The commensurate–incommensurate limit of chemoepitaxy

A lamellar block copolymer on a chemical guide pattern lowers its interface energy by following the guide pitch, and lowers its elastic energy by keeping its own period. Let B be the elastic modulus of the lamellae, V the pinning energy per unit volume supplied by the guides, and d the misfit strain. In the model set out below, the fully registered pattern is the state of lowest free energy for

|d| < d_c = (4/π)√(V/B).

For |d| > d_c the state of lowest free energy contains a regular array of solitons, which are localized slips that each add or remove one lamellar period. We derive this limit twice, first from an inequality on the energy and then by solving the equation of mechanical equilibrium.

1. Model and conventions

The film has thickness h. Its lamellae stand upright and run straight and parallel to the guide stripes. The coordinate x runs across the stripes, and nothing depends on height or on position along the stripes. The natural period of the copolymer is L₀ and the guide pitch is Lₛ. With a density multiplication factor n, the target period is p = Lₛ/n.

We describe the composition by ψ = cos φ, where ψ = +1 marks the block that the stripes attract and ψ = −1 the other block. The displacement field u(x) is defined through the phase:

φ(x) = 2πx/p − 2πu(x)/L₀.  (1)

A prime on u or φ means a derivative with respect to x. The centres of the attracted lamellae lie where φ is a multiple of 2π, so each lies at a distance (p/L₀)u from its target position. A change of u by L₀ moves the pattern by one whole line. The pattern is registered when u is constant and equal to a multiple of L₀.

Elastic energy. The local period is L = 2π/φ′, so (1) gives 1/L = 1/p − u′/L₀. We measure strain as e = 1 − L₀/L, which is positive for stretched lamellae. Then

e = u′ − d, with d = L₀/p − 1 = nL₀/Lₛ − 1.  (2)

The misfit d is the slope that u takes in an unstrained film. It is negative when the guide pitch exceeds nL₀. We take the elastic energy per unit volume to be (B/2)e², with B a positive constant.

Pinning energy. The stripes have width w, with 0 < w < p, and are centred at multiples of Lₛ. We take the interface energy per unit area to be −γψ on a stripe and zero on the neutral background, where γ > 0 measures the chemical contrast. We also take u to vary slowly enough that it may be treated as constant while averaging over one guide pitch. Since Lₛ = np, every stripe contributes the same function of u. Integrating over one stripe and dividing by the volume per unit length of stripe, hLₛ, gives

−[γ/(hLₛ)] ∫ cos(2πx/p − 2πu/L₀) dx = −V cos(2πu/L₀),

where the integral runs from −w/2 to w/2 and

V = γ sin(πw/p)/(πnh).  (3)

Adding the constant V makes the pinning energy vanish at registration. The free energy per unit volume is then

f = (B/2)(u′ − d)² + V[1 − cos(2πu/L₀)].  (4)

Equilibrium means the minimum of the integral of f over a long patterned field, with the number of lamellae in the field free to adjust.

Scaled form. Equation (4) is unchanged when u and d both change sign, so one calculation covers both signs of misfit. Define

θ = sgn(d)·2πu/L₀,  s = x/λ,  λ = (L₀/2π)√(B/V),  δ = |d|√(B/V),

taking sgn(d) = +1 if d = 0. A prime on θ means a derivative with respect to s. Equation (4) becomes

f/V = (θ′ − δ)²/2 + 1 − cos θ.

The registered state has f/V = δ²/2. Subtracting this value and integrating gives the excess energy of any profile over the registered state:

W = ∫ [θ′²/2 + 1 − cos θ − δθ′] ds.  (5)

W is an energy per unit area of a plane parallel to the lamellae, in units of Vλ = (L₀/2π)√(BV). We compare profiles that slip by a whole number of periods between the two ends of the field; a free edge is treated in Section 5. Registration is the equilibrium state as long as no such profile makes W negative.

2. First derivation: a lower bound on the energy

This route bounds W for all profiles that slip by a whole number of periods and then constructs a profile that reaches the bound.

Step 1: count the slips. Let θ be continuous and piecewise smooth, and let it change by 2πN between the two ends of the field, with N any integer. The last term of (5) is a total derivative. Using 1 − cos θ = 2 sin²(θ/2), we have

W = ∫ [θ′²/2 + 2 sin²(θ/2)] ds − 2πδN.  (6)

The misfit therefore pays a fixed reward for each slip in the favourable direction, whatever the shape of the slip. The remaining integral is the cost of making the slips, and it does not contain the misfit.

Step 2: complete the square. For either choice of sign,

θ′²/2 + 2 sin²(θ/2) = (θ′ ∓ 2|sin(θ/2)|)²/2 ± 2|sin(θ/2)|θ′.  (7)

The square cannot be negative. The last term is ± the derivative with respect to s of G(θ), where G(θ) is the integral of 2|sin(t/2)| over t from 0 to θ. For 0 ≤ θ ≤ 2π,

G(θ) = 4[1 − cos(θ/2)].

The integrand of G has period 2π, so G grows by G(2π) = 8 whenever θ grows by 2π, from any starting value. Across the field G changes by 8N. Choosing the upper sign in (7) for N ≥ 0 and the lower sign for N < 0 gives

W ≥ 8|N| − 2πδN.  (8)

Step 3: below the limit. Suppose δ < 4/π. The right side of (8) is then positive for every N other than zero. For N = 0, equation (6) is the integral of two non-negative terms, and it vanishes only if θ is constant and equal to a multiple of 2π. Every unregistered profile that slips by a whole number of periods thus has more energy than the registered one. This includes profiles with many slips, unevenly spaced slips or slips of both signs.

Step 4: reach the bound. For N = 1, the bound (8) becomes an equality when the square in (7) vanishes, that is, when

θ′ = 2 sin(θ/2).

Separating variables gives ln tan(θ/4) = s − s₀, where s₀ is a constant, or

θ = 4 arctan[exp(s − s₀)].  (9)

This is the soliton. It rises from 0 to 2π with slope θ′ = 2/cosh(s − s₀), and on an unbounded field its excess energy is

W₁ = 8 − 2πδ.  (10)

Step 5: above the limit. Suppose δ > 4/π, so that W₁ is negative. The tails of (9) approach 0 and 2π exponentially. We can therefore cut them off far from the centre and join them to these values by straight segments of unit length, at a cost that tends to zero as the cuts move outward. This gives a profile of finite length with negative W. Placing copies of it end to end lowers the energy by an amount proportional to the length of the field, so the registered state is no longer the minimum.

Steps 3 and 5 place the limit at δ = 4/π. With δ = |d|√(B/V), this is

d_c = (4/π)√(V/B).  (11)

Meaning of the two terms. Multiplying (10) by Vλ gives the energy of one soliton per unit area:

σ = σ₀ − B|d|L₀, with σ₀ = (4/π)L₀√(BV).  (12)

Here σ₀ is the cost of pulling the lamellae off their guides through one slip. The registered film carries a stress of magnitude B|d|, and B|d|L₀ is the work done by this stress over a slip of L₀. The limit is the misfit at which the work equals the cost.

By (1), the number of periods in a length Δx over which u changes by Δu is Δx/p − Δu/L₀. A soliton has Δu = sgn(d)L₀. It therefore adds one period to a stretched film (d < 0) and removes one from a compressed film (d > 0). At its centre the lines are displaced by p/2, so the wrong block lies over the stripes. We define its width as the total rise of θ divided by the largest slope. That is π in scaled units, or πλ in physical units.

3. Second derivation: the equilibrium states and their energy

This route starts again from (5). It finds all solutions of the force balance on an unbounded field and compares their excess energies per unit length. It uses neither the inequality (8) nor the profile (9).

Step 1: force balance. The Euler–Lagrange equation of (5) is

θ″ = sin θ.  (13)

The misfit drops out of this equation, and its role is to select among the solutions. Multiplying (13) by θ′ and integrating once gives

θ′²/2 − (1 − cos θ) = C,  (14)

where the constant C is at least −2. Let g be the average of the integrand of (5) over s. The registered state has g = 0, and Vg is the mean excess energy per unit volume.

Step 2: sort the solutions. There are three cases.

For C < 0, equation (14) requires 1 − cos θ ≥ −C. The phase θ cannot reach a multiple of 2π, so it stays bounded and θ′ averages to zero. Then g ≥ −C > 0, and these solutions lie above the registered state.

For C = 0, θ either rests at a multiple of 2π or passes once between two neighbouring multiples. A single passage has finite energy, so g = 0 on an unbounded field.

For C > 0, θ′ never vanishes and θ runs on without limit. If θ′ is negative, no term of (5) is negative and g > 0. The remaining candidates for g < 0 are the increasing solutions,

θ′ = √[2(C + 1 − cos θ)].  (15)

Each of them is a periodic array of slips.

Step 3: energy of an array. Define two integrals over θ from 0 to 2π, with θ′ given by (15):

ℓ(C) = ∫ dθ/θ′,  J(C) = ∫ θ′ dθ.  (16)

The first is the scaled distance over which θ advances by 2π. By (14), θ′²/2 + 1 − cos θ equals θ′² − C. The integral of (5) over one such distance is therefore J − Cℓ − 2πδ, and

g(C) = (J − 2πδ)/ℓ − C.  (17)

Step 4: evaluate the integrals. Introduce the modulus k by k² = 2/(C + 2), so that 0 < k < 1 and C → 0 corresponds to k → 1. Equation (15) becomes

θ′ = (2/k)√[1 − k² cos²(θ/2)].

Let K(k) and E(k) be the complete elliptic integrals of the first and second kind. They are the integrals of 1/√(1 − k² sin²t) and of √(1 − k² sin²t), respectively, over t from 0 to π/2. The substitution t = (π − θ)/2 in (16) gives

ℓ = 2kK(k),  J = 8E(k)/k.  (18)

As k → 1, E tends to 1 and K diverges. Hence J → 8, ℓ → ∞ and g → 0 as C → 0. The arrays join the registered state in the limit of infinite spacing.

Step 5: minimize over the arrays. At fixed θ, the derivative of (15) with respect to C is 1/θ′. It follows that dJ/dC = ℓ, which is positive, so J rises steadily from 8 and grows without bound. Since θ′ increases with C at every θ, dℓ/dC is negative. Differentiating (17),

dg/dC = (dJ/dC)/ℓ − 1 − [(J − 2πδ)/ℓ²] dℓ/dC
      = −[(J − 2πδ)/ℓ²] dℓ/dC.  (19)

The slope of g therefore has the sign of J − 2πδ.

If 2πδ ≤ 8, then J − 2πδ is positive for every C > 0. The energy g rises from zero, and every array lies above the registered state.

If 2πδ > 8, g first falls from zero and then rises. It has a single minimum, at J = 2πδ, where (17) gives g = −C < 0. An array then lies below the registered state.

The change occurs at 2πδ = 8, that is, at

d_c = (4/π)√(V/B),

in agreement with (11).

Step 6: the state beyond the limit. With (18), the condition J = 2πδ reads

E(k)/k = |d|/d_c.  (20)

Once k is found from (20), the distance D between solitons and the mean lamellar period L̄ follow:

D = 2kK(k)λ,  1/L̄ = 1/p − sgn(d)/D.  (21)

The mean of |u′| is L₀/D. Dividing it by |d| and using (20) and (21) gives the fraction of the misfit that the solitons relieve:

ρ = L₀/(D|d|) = (π/2)²/[K(k)E(k)].  (22)

As |d| falls to d_c, k tends to 1 and D diverges, so the soliton density goes continuously to zero. As |d|/d_c grows without bound, k tends to 0 and both K and E tend to π/2. Then ρ tends to 1 and the mean period returns to L₀.

4. What each route assumes

Both routes rest on the energy (4), and so on these premises:

• The lamellae are straight and upright, and one continuous field u(x) describes them. Line ends and dislocations are outside this description.

• The elastic energy is quadratic in the strain (2), and B and V are uniform.

• The composition profile is sinusoidal and the guide energy is averaged over one pitch at constant u. These two premises give the cosine potential and the value (3) of V.

• The state is set by minimizing the free energy, with no thermal fluctuations of u.

• The field is long compared with λ, and the number of lamellae in it can change.

The first route adds that the profile is piecewise smooth and slips by a whole number of periods across the field. It does not assume that the profile is periodic or in mechanical equilibrium, so it proves that registration is the global minimum among these profiles below d_c. The cosine enters its bound through the single number G(2π). If the pinning term is replaced by any non-negative potential U(u) of period L₀ that vanishes at registration, the same square shows that registration is a global minimum among these profiles for

|d| < (1/L₀) ∫ √(2U/B) du,

with the integral taken over one period. Above the limit this route shows that solitons lower the energy, but it does not determine their spacing.

The second route adds that the state of lowest energy is a smooth solution of (13) on an unbounded field. Periodicity is a consequence of (14) and needs no separate premise. The cosine form is needed to obtain the elliptic integrals (18). Because this route compares energies per unit length, it does not distinguish the registered state from a state with one isolated soliton, whose energy is given by (12). In return it supplies the spacing, mean period and energy of the state above the limit.

5. The barrier to entry

The limit d_c compares the energies of two states. Whether a soliton can enter without first raising the energy is a separate question, which (5) also answers.

For a small disturbance η(s) of the registered state that vanishes at the ends, (5) gives W = ∫ (η′² + η²)/2 ds to second order. This is positive for every δ. With its ends held, the registered state remains a local minimum beyond d_c.

Now let the field occupy s < 0, with θ → 0 far inside and a free edge at s = 0 that carries no energy of its own. For an edge value θₑ between 0 and 2π, equation (7) shows that the lowest energy is reached by a piece of the profile (9) and equals

W(θₑ) = 4[1 − cos(θₑ/2)] − δθₑ.

Its slope is 2 sin(θₑ/2) − δ. For δ < 2 there is a local minimum at θₑ = 2 arcsin(δ/2) and a maximum at 2π minus this value. An entering soliton must carry θₑ from the minimum over the maximum. The barrier is the difference between the two energies:

ΔW = 4√(4 − δ²) − 4δ arccos(δ/2).  (23)

It vanishes at δ = 2, which corresponds to a misfit

d_e = 2√(V/B) = (π/2)d_c.  (24)

Between d_c and d_e, a film with a registered interior is metastable. Above d_e the slope of W(θₑ) is negative throughout, and solitons enter from a free edge with no barrier.

6. Worked example

Consider a model of a PS-b-PMMA film with L₀ = 25 nm on guides of pitch Lₛ = 104 nm, with n = 4. The target period is p = 26 nm, and (2) gives d = −3.85 %. The registered lamellae are stretched.

We assume a modulus B = 1 MPa, a thickness h = 30 nm, a stripe width w = p/2 and a weak contrast γ = 0.2 mJ/m². All the results below belong to the model with these assumed parameters.

Equation (3) gives V = 531 Pa, so λ = 173 nm and d_c = 2.93 %. The misfit exceeds the limit by a factor of 1.31. In (12), the cost of a soliton is σ₀ = 0.733 mJ/m² and the work released is 0.962 mJ/m², so σ = −0.228 mJ/m². An isolated soliton has a width of 543 nm, or 5.2 guide pitches.

Equation (20) gives k = 0.897. At equilibrium the film inserts one extra period every D = 702 nm, or every 6.7 guide pitches. These solitons relieve 92.6 % of the misfit, and the mean period is 25.07 nm.

The misfit is still below d_e = 4.61 %. A film that starts with a registered interior is therefore metastable, with an edge barrier VλΔW = 0.047 mJ/m².

The table repeats the calculation for other assumed contrasts, with the remaining parameters unchanged.

γ (mJ/m²) | d_c (%) | D (nm) | mean period (nm)
0.05 | 1.47 | 653 | 25.00
0.1 | 2.07 | 661 | 25.02
0.2 | 2.93 | 702 | 25.07
0.3 | 3.59 | 837 | 25.22
0.4 | 4.15 | no solitons | 26.00

At fixed n, either of the following two changes to the guides brings this film inside the limit. The first is to raise the contrast. Combining (3) and (11), registration is the equilibrium state when γ exceeds

γ_c = π³nhBd²/[16 sin(πw/p)],

which is 0.344 mJ/m² here. At fixed w/p, the required contrast grows in proportion to the multiplication factor, the thickness and the square of the misfit.

The second is to move the pitch. If w is kept at p/2, V does not depend on Lₛ. For d_c < 1, the condition |d| < d_c then gives the pitch window

nL₀/(1 + d_c) < Lₛ < nL₀/(1 − d_c).

At γ = 0.2 mJ/m² this window runs from 97.2 nm to 103.0 nm. The 104 nm pitch lies 1.0 nm above its upper end.

A straight central segment, L̄ = p, marks the pitch window on each curve of the equilibrium mean period against Lₛ, drawn for three contrasts with n = 4, B = 1 MPa, h = 30 nm and w = p/2. Beyond either end of this segment solitons enter, and the period given by (20) and (21) turns sharply back toward L₀. The window widens with contrast, and at γ = 0.4 mJ/m² it includes the 104 nm pitch.

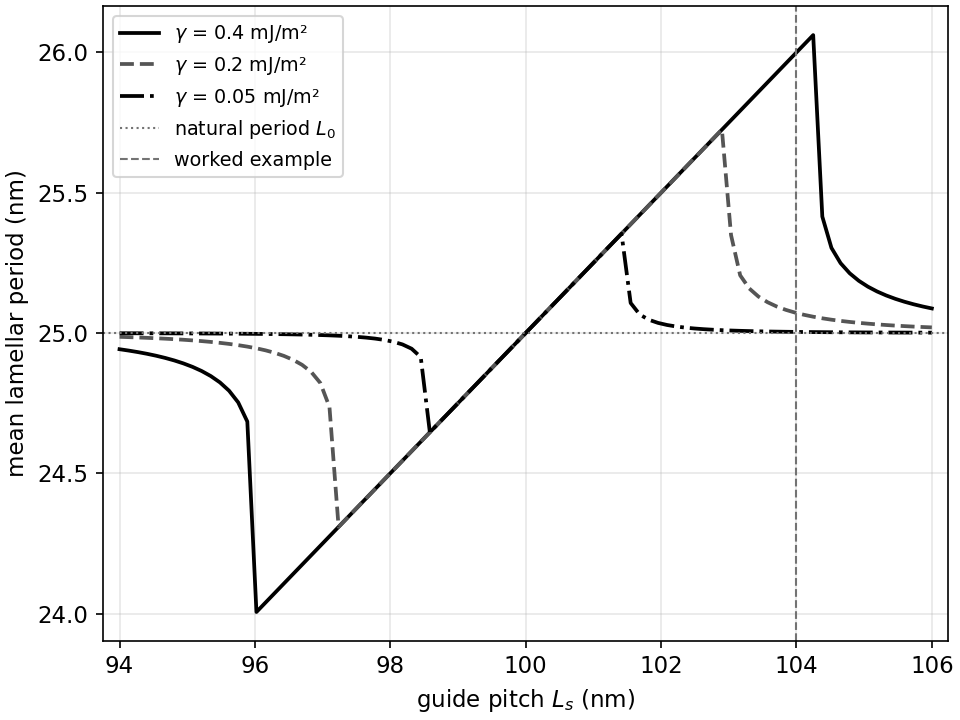

